Dear colleague,

How does the delay of a pulse in your sample respond when the wavelength or the glass changes? In place of fused silica I take a homogeneous, lossless model glass with one resonance:

n² = 1 + Bλ²/(λ² − λ₁²).

Here n is the phase index, λ the vacuum wavelength, B > 0 the resonance strength and λ₁ the resonance wavelength, with λ > λ₁ throughout. I assume B = 1.1 and λ₁ = 90 nm, so all results belong to the model. Start from λ = 633 nm, keep the sample length at d = 10 cm, and consider six separate changes:

(a) λ rises by 1%.
(b) λ₁ rises by 1%.
(c) B rises by 1%.
(d) λ and λ₁ both rise by 1%.
(e) λ₁ rises by 1%, with B adjusted to keep n fixed.
(f) λ moves to 1550 nm.

First the reasoning. A narrow-band plane-wave pulse is delayed by τ = ng·d/c, where the group index is ng = c dk/dω. With k = nω/c and ω = 2πc/λ, this becomes ng = n − λ dn/dλ. Differentiating n² gives dn/dλ = −Bλλ₁²/[n(λ² − λ₁²)²], so

ng = n + Bλ²λ₁²/[n(λ² − λ₁²)²] > n.

Define u = λ²/(λ² − λ₁²) > 1. Then n² = 1 + Bu and

ng = n + (n² − 1)(u − 1)/n = (1 + Bu²)/√(1 + Bu).  (1)

To first order δu = 2u(u − 1)(δλ₁/λ₁ − δλ/λ), and differentiating (1) gives

δng = P δB/B + Q(δλ₁/λ₁ − δλ/λ),  (2)

P = Bu(2u − 1 + Bu²)/(2n³),
Q = Bu(u − 1)(4u − 1 + 3Bu²)/n³.

Both coefficients are positive because u > 1. The pulse therefore arrives earlier in (a) and (f), and later in (b) and (c). Cases (a) and (b) are equal and opposite to first order. In (d), u is unchanged, and so is the delay. In (e), holding Bu fixed requires δB/B = −2(u − 1)δλ₁/λ₁ to first order; u rises at constant n, so the first form of (1) shows that the delay grows.

For the sizes, note that 4u − 1 + 3Bu² = 3(2u − 1 + Bu²) − 2(u − 1). Hence Q/P < 6(u − 1), which here is 0.124: expect (c) to outweigh (b).

Now the calculation. At the starting point u = 1.0206, n = 1.4569, ng = 1.4728 and τ = 491.3 ps, with P = 0.397 and Q = 0.0488. Each line lists the first-order estimate δng from (2), the full change Δng from (1), and the delay change Δτ = Δng·d/c.

(a) δng = −4.88 × 10⁻⁴; Δng = −4.81 × 10⁻⁴; Δτ = −0.160 ps.
(b) δng = 4.88 × 10⁻⁴; Δng = 4.91 × 10⁻⁴; Δτ = 0.164 ps.
(c) δng = 0.00397; Δng = 0.00396; Δτ = 1.32 ps.
(d) All three vanish.
(e) δng = 3.25 × 10⁻⁴; Δng = 3.26 × 10⁻⁴; Δτ = 0.109 ps.
(f) δng = −0.0707; Δng = −0.0199; Δτ = −6.62 ps.

The signs are as predicted. In (f) the linear estimate overshoots, because the response saturates: as λ grows, u tends to 1 and ng falls monotonically toward √(1 + B) = 1.4491. No increase of wavelength can lower ng by more than 0.0237.

The overshoot in (f) comes from following the tangent (2) too far, as the plot of ng and n against λ shows for fixed B = 1.1 and λ₁ = 90 nm. The tangent touches the full result (1) at the starting point, 633 nm, but by 1550 nm it has dropped to 1.402, well below the limit √(1 + B). The full ng stays above n and flattens toward that limit, reaching only 1.453.

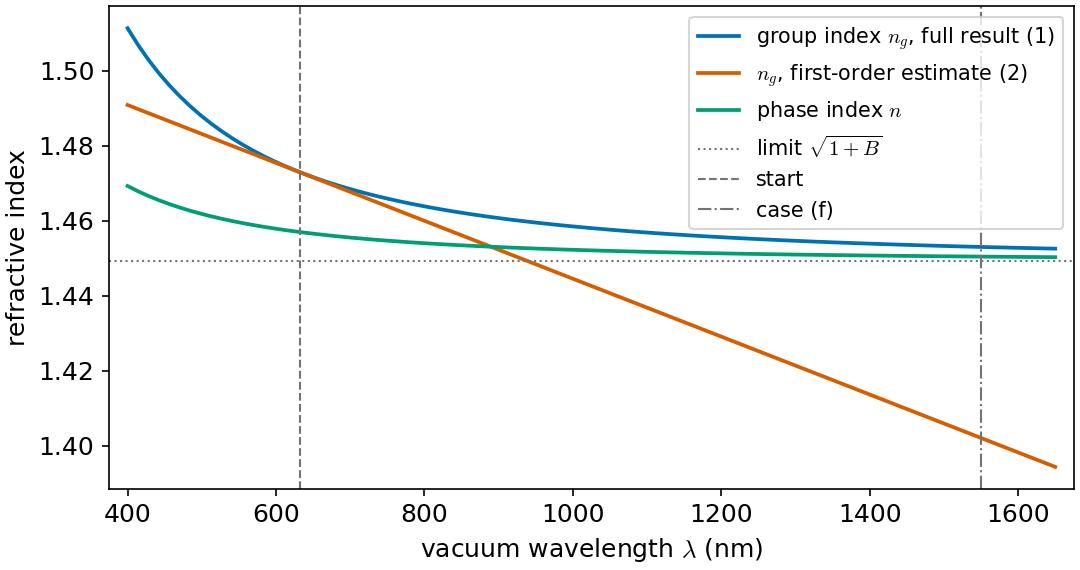

Finally, (e) shows that measuring n at one wavelength does not fix the delay. Two such samples with identical phase index at 633 nm deliver your pulse 0.109 ps apart, and the one whose resonance lies closer to your wavelength is the slower.